Void volume and tension supplied by grain growth

1. Definitions and result

The excess volume of a grain boundary is the stress-free volume of a specimen that contains the boundary, minus the volume of a perfect crystal with the same number of atoms. Divided by the boundary area it is a length, w. We take w to be positive, the same for all boundaries and independent of stress. Grain growth removes boundary area and so lowers the stress-free volume of the metal. A metal held by its surroundings must then stretch or open a void, even with no current and no change of temperature.

Grain size is measured by the mean intercept: the total length of straight test lines, laid in all directions, divided by the number of boundaries they cross. It grows from d₀ to d. The grain structure is statistically uniform, and a film is a slab of that structure. Unless stated otherwise, the boundary normals are spread evenly over all directions, both before and after growth.

The axes x and y lie in the film plane and z is normal to it. Tension and extension are positive. Stresses and strains are changes from the initial state, kept to first order in w/d₀. The metal is linearly elastic and isotropic, with Young's modulus E and Poisson's ratio ν. These are related to the bulk modulus B and the shear modulus G by

E = 9BG/(3B + G),   ν = (3B − 2G)/[2(3B + G)].   (1)

The releasable volume fraction f is the fractional loss of stress-free volume. Both derivations below give

f = 2w(1/d₀ − 1/d).   (2)

For a film that is fixed to a rigid substrate, has a free top and forms no voids, both give the equal biaxial tension

σ = (2/3)[E/(1 − ν)] w (1/d₀ − 1/d).   (3)

The combination M = E/(1 − ν) is the biaxial modulus.

2. First derivation: volume balance and minimum energy

Step 1. Boundary area from the mean intercept

Send a bundle of parallel test lines through the structure, with ρ lines per unit area of cross-section. A grain of volume V_g contains a total line length ρV_g. The number of chords in that grain is ρ times the area of its shadow on a plane normal to the lines.

By Cauchy's projection theorem, the shadow of a convex body, averaged over all directions, is one quarter of its surface area S_g. The same holds for a grain that is not convex if each part of the shadow is counted once for every chord behind it. Along a test line there is one boundary crossing per chord. Summing over the grains of a large volume V therefore gives

d = Σ ρV_g / Σ (ρS_g/4) = V / Σ (S_g/4).

Each boundary belongs to two grains, so the total boundary area is A = Σ (S_g/2). Hence

A/V = 2/d.   (4)

Step 2. The volume released

Let the metal contain N atoms, each of volume Ω in the stress-free perfect crystal. By the definition of w, its stress-free volume is NΩ + wA. Grain growth leaves N and Ω unchanged and reduces the area from A₀ to A. The stress-free volume falls by w(A₀ − A). To first order it does not matter whether we divide by the initial or the final volume, and

f = w(A₀/V − A/V).   (5)

Inserting (4) for both states gives f = 2w(1/d₀ − 1/d), which is (2).

Step 3. The void that this volume can supply

Let the metal start free of stress, filling a rigid sealed cavity of volume V and adhering to its walls. After growth, let voids take up a fraction v of the cavity. The metal then occupies V(1 − v), while its stress-free volume is V(1 − f). Its mean elastic dilatation is f − v, and its mean hydrostatic tension is

σ_h = B(f − v).   (6)

With no void the tension is Bf. Each increase of void volume lowers it, and it reaches zero at v = f. With the surface tension of the void left out, fV is thus the void volume of the fully relaxed metal.

Step 4. From lost volume to strain

Now take the film with a free top and no voids. This route assumes that the loss of volume is uniform and the same in all directions. A small change of volume is the sum of three linear strains, so the stress-free strain is −f/3 along each axis.

The substrate holds the total strain at zero along x and y. The total strain along z is an unknown, t. Elastic strain e is total strain minus stress-free strain:

e_x = e_y = f/3,   e_z = t + f/3.

The elastic dilatation is the sum of these, t + f. Subtracting one third of it from each component leaves the deviatoric strains −t/3, −t/3 and 2t/3. Their squares add up to 2t²/3.

Step 5. Minimum of the energy

The elastic energy per unit volume of an isotropic solid is B/2 times the square of the dilatation, plus G times the sum of the squared deviatoric strains:

U = (B/2)(t + f)² + (2/3)Gt².   (7)

No force acts on the top, so the film takes the thickness that minimises U:

dU/dt = B(t + f) + (4/3)Gt = 0,

t = −3Bf/(3B + 4G).   (8)

The second derivative, B + 4G/3, is positive, so this is a minimum. The remaining dilatation is t + f = 4Gf/(3B + 4G). Putting both values into (7) gives

U = (8BG² + 6B²G)f²/(3B + 4G)² = 2BGf²/(3B + 4G).

Step 6. Stress from the stored energy

In a linear solid, U is also half the sum of each stress times its elastic strain. The normal stress σ_z equals dU/dt and is zero. The two in-plane stresses are equal by symmetry, and each acts through the strain f/3. Therefore U = σf/3, and

σ = 3U/f = [18BG/(3B + 4G)] (f/3).   (9)

From (1), 1 − ν = (3B + 4G)/[2(3B + G)], so the bracket in (9) is E/(1 − ν). Thus σ = Mf/3. With f from (2), this is (3).

3. Second derivation: displacement jumps and force balance

This route uses neither the boundary area (4) nor an energy, and it lets the stress vary from point to point. It follows the displacement along straight lines through the metal.

Step 1. A boundary as an opening

Represent a patch of boundary with unit normal n as a cut whose two faces have been moved apart by the vector wn. The gap is filled, so it transmits force, and it holds the volume w per unit area.

Grain growth then amounts to two operations: close every opening of the old boundary network, and make every opening of the new one. Where a boundary has not moved, the two cancel. Between the cuts the displacement is smooth, and its gradient gives the elastic strain e. At each cut the displacement jumps.

Step 2. What one crossing contributes

Follow a line in the +x direction. Let it cross a boundary whose normal makes an acute angle θ with the line, and write μ = cos θ. The opening has length w and points along the normal, so the x displacement jumps by wμ. A boundary of the new network adds wμ to the length of the line. A boundary of the old network, being closed, takes wμ away.

For a line of length L the total change of length is

ΔL = ∫ e_x dx + w Σ_new μ − w Σ_old μ.   (10)

Step 3. The average over crossings

For normals spread evenly over all directions, the share of boundary area between θ and θ + dθ is sin θ dθ. Measured by area, μ is therefore uniformly distributed between 0 and 1.

A line does not sample the boundaries by area, however. It hits a patch in proportion to the area that the patch presents to it, which is μ times the true area. Among the crossings, the normalised distribution of μ is thus 2μ, and the mean is

μ_mean = ∫₀¹ μ · 2μ dμ = 2/3.   (11)

With evenly spread normals the mean intercept is the same in every direction. On average the line crosses L/d₀ old boundaries and L/d new ones. Divide (10) by L and average over all parallel lines. With ⟨ ⟩ for a volume average and ε_x for the overall strain,

ε_x = ⟨e_x⟩ − ε*,   where ε* = (2/3) w (1/d₀ − 1/d).   (12)

The same argument holds along y and z, with the same ε*. The sideways parts of the jumps average to zero, because opposite tilts of a boundary are equally likely. The openings therefore produce no overall shear.

Step 4. A free block gives the released volume

Take a rectangular block with no load on its surface, and divide it by any plane normal to x. The piece on one side is in equilibrium, so the net force across the plane is zero. Averaging over all such planes gives ⟨σ_x⟩ = 0. Likewise ⟨σ_y⟩ = ⟨σ_z⟩ = 0.

Hooke's law is linear and its constants are uniform, so it holds for the averages:

E⟨e_x⟩ = ⟨σ_x⟩ − ν(⟨σ_y⟩ + ⟨σ_z⟩),   (13)

with two similar equations for y and z. All three mean elastic strains of the free block vanish, whatever the local stresses may be. By (12), each edge shortens by the fraction ε*. The volume falls by the fraction

f = 3ε* = 2w(1/d₀ − 1/d).

This is (2). It is the volume that the unloaded metal leaves empty in a rigid cavity of its original size.

Step 5. The attached film gives the tension

To describe a wide film without edges, let its grain pattern repeat along x and y with a period long enough to sample the structure. The rigid substrate fixes that period. A line parallel to the substrate therefore has ΔL = 0 over one period, at any height in the film. By (12),

⟨e_x⟩ = ⟨e_y⟩ = ε*.

Next take the part of the film above any plane of constant z. Its top is free, and the forces on its sides cancel because the pattern repeats. The net force across the plane is zero, so ⟨σ_z⟩ = 0. Equation (13) and its partner for y become

Eε* = ⟨σ_x⟩ − ν⟨σ_y⟩,

Eε* = ⟨σ_y⟩ − ν⟨σ_x⟩.

Subtracting shows that the two mean stresses are equal. Calling their value σ, we obtain

σ = Eε*/(1 − ν) = (2/3)[E/(1 − ν)] w (1/d₀ − 1/d),

which is (3).

Step 6. Two cross-checks

Hooke's law along z gives ⟨e_z⟩ = −2νσ/E = −2νε*/(1 − ν). By (12) the thickness strain is then

ε_z = −ε*(1 + ν)/(1 − ν).

From (1), (1 + ν)/(1 − ν) = 9B/(3B + 4G). With ε* = f/3, the thickness strain equals t in (8). The routes agree on the change of thickness as well as on the stress.

A stack of cubic grains of edge a checks the geometric factors. Its boundary area per volume is 3/a. A line along a cube edge meets one boundary squarely in each length a, so the boundaries contribute a strain w/a along each axis. The mean shadow of a cube is 6a²/4, which makes the mean intercept over all directions d = 2a/3. Then 2/d = 3/a and (2/3)w/d = w/a, in agreement with the direct counts. It follows that d in (2) and (3) has to be the mean intercept: inserting the cube edge would give two thirds of the correct values.

4. Numbers for a model of sputtered aluminium

Let the mean intercept of a sputtered Al film grow from d₀ = 100 nm to d = 2 µm. For the boundaries we use an assumed excess volume w = 0.05 nm. The volumes and stresses below are proportional to this assumed value and are results of the model.

The compiled room-temperature elastic constants of Al, listed by Blaschke, are C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa. The bulk modulus is

B = (C₁₁ + 2C₁₂)/3 = 75.9 GPa.

The model takes the crystal orientations to be random and uses for G the mean of the Voigt (uniform strain) and Reuss (uniform stress) averages:

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5 = 26.3 GPa,

G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 26.0 GPa.

Thus G = 26.1 GPa. Equation (1) gives E = 70.4 GPa and ν = 0.345, so M = 107.5 GPa. Equations (2) and (3) give, at four stages of growth:

d = 200 nm:   f = 0.0500 %,   σ = 17.9 MPa
d = 500 nm:   f = 0.0800 %,   σ = 28.7 MPa
d = 1 µm:   f = 0.0900 %,   σ = 32.2 MPa
d = 2 µm:   f = 0.0950 %,   σ = 34.0 MPa

As d increases without bound, σ tends to (2/3)Mw/d₀ = 35.8 MPa. The fraction of this limit reached at intercept d is 1 − d₀/d. The first doubling of the intercept supplies half of it, and growth to 2 µm supplies 95 %. The starting grain size thus sets the scale of the effect.

At the final size, the elastic in-plane strain of the film is ε* = 0.0317 %. Cooling by ΔT on a substrate of fixed dimensions produces an elastic strain αΔT, where α is the linear expansion coefficient. With the compiled value α = 23.1 ppm/K for Al (Kaye and Laby Online, NPL), the grain growth is equivalent to cooling by 13.7 K.

If the same metal is sealed in a rigid cavity, (6) gives a hydrostatic tension of 72.1 MPa before any void forms. This is 2.12 times the biaxial tension of the film, which is free to become thinner. For a sealed line of length L and uniform cross-section, the relaxed void volume equals that of a gap of length fL across the whole section. For L = 100 µm the gap is 95 nm long.

5. What each route assumes

Premises shared by both routes

The number of atoms, the temperature and the stress-free volume per atom inside the grains, Ω, stay constant. All boundaries have the same w, and they add no elastic compliance. Strains are small, and the elastic constants are uniform and isotropic. The intercepts d₀ and d are inputs. By linearity, the stress gained adds to any stress present before growth.

For the tension (3), the film is wide, bonded to a rigid substrate and free on top. It forms no voids, does not flow plastically and exchanges no atoms between its surface and its boundaries. For the void volume fV, the cavity is rigid and sealed, the metal starts free of stress, and it relaxes fully with no surface tension acting on the void.

Premises of the first route

The volume balance treats w as a scalar and needs no picture of how a boundary opens. Equation (5) needs no assumption about boundary orientation, and neither does (4), provided the test lines cover all directions.

Equation (5) therefore applies to other grain shapes as well. Let a line end up with flat boundaries across its whole section, at a spacing b. Then A/V = 1/b, and

f = w(2/d₀ − 1/b).

For b = 2 µm and the same starting structure, the model gives f = 0.0975 %, compared with 0.0950 % from (2).

To pass from volume to stress, the first route adds the premise that the shrinkage is uniform and equal along the three axes. The factor 2/3 in (3) arises there as 2 from the boundary area times 1/3 from this equal sharing. The stress obtained is uniform by assumption.

Premises of the second route

The second route assumes a definite mechanics for the boundary: it opens along its normal, and it leaves no slip or shear behind when it moves. It also assumes evenly spread normals. From these premises it derives the equal shrinkage that the first route postulates. The factor 2/3 is here the mean cosine (11) at a crossing. The stress obtained is a volume average, and the local stress is left undetermined.

The distribution of normals enters through the mean cosine and the number of crossings, so it can be replaced. Take columnar grains with vertical boundaries, whose normals are spread evenly in the film plane, and measure the intercept in that plane. A normal at an angle φ to the line has μ = cos φ and is hit in proportion to cos φ. With φ running from 0 to π/2,

μ_mean = ∫ cos²φ dφ / ∫ cos φ dφ = π/4.

If the grains are columnar both before and after growth, π/4 replaces 2/3 in (3), and the model gives 40.1 MPa. If they start with evenly spread normals and end as columns, each network keeps its own factor in (10):

σ = Mw[2/(3d₀) − π/(4d)].

The model then gives 33.7 MPa, compared with 34.0 MPa from (3). The shape of the starting grains has the larger effect on the tension, because their term carries the weight 1/d₀ and that of the final grains carries the smaller weight 1/d.

How much does grain shape matter to the tension as the grains grow? The plot shows σ against the final intercept d for the three cases, with d₀ = 100 nm and the assumed w = 0.05 nm held fixed. The two curves that start from evenly spread normals approach the same limit of 35.8 MPa, whatever the final shape, while the curve for grains that are columnar throughout lies above (3) by the constant factor 1.18.

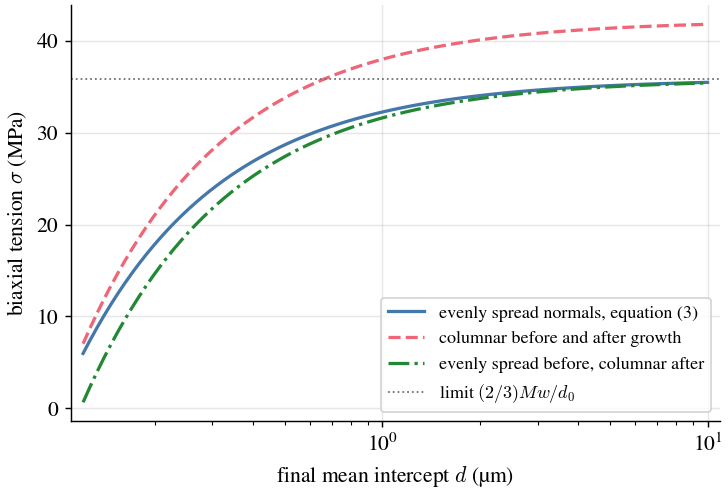

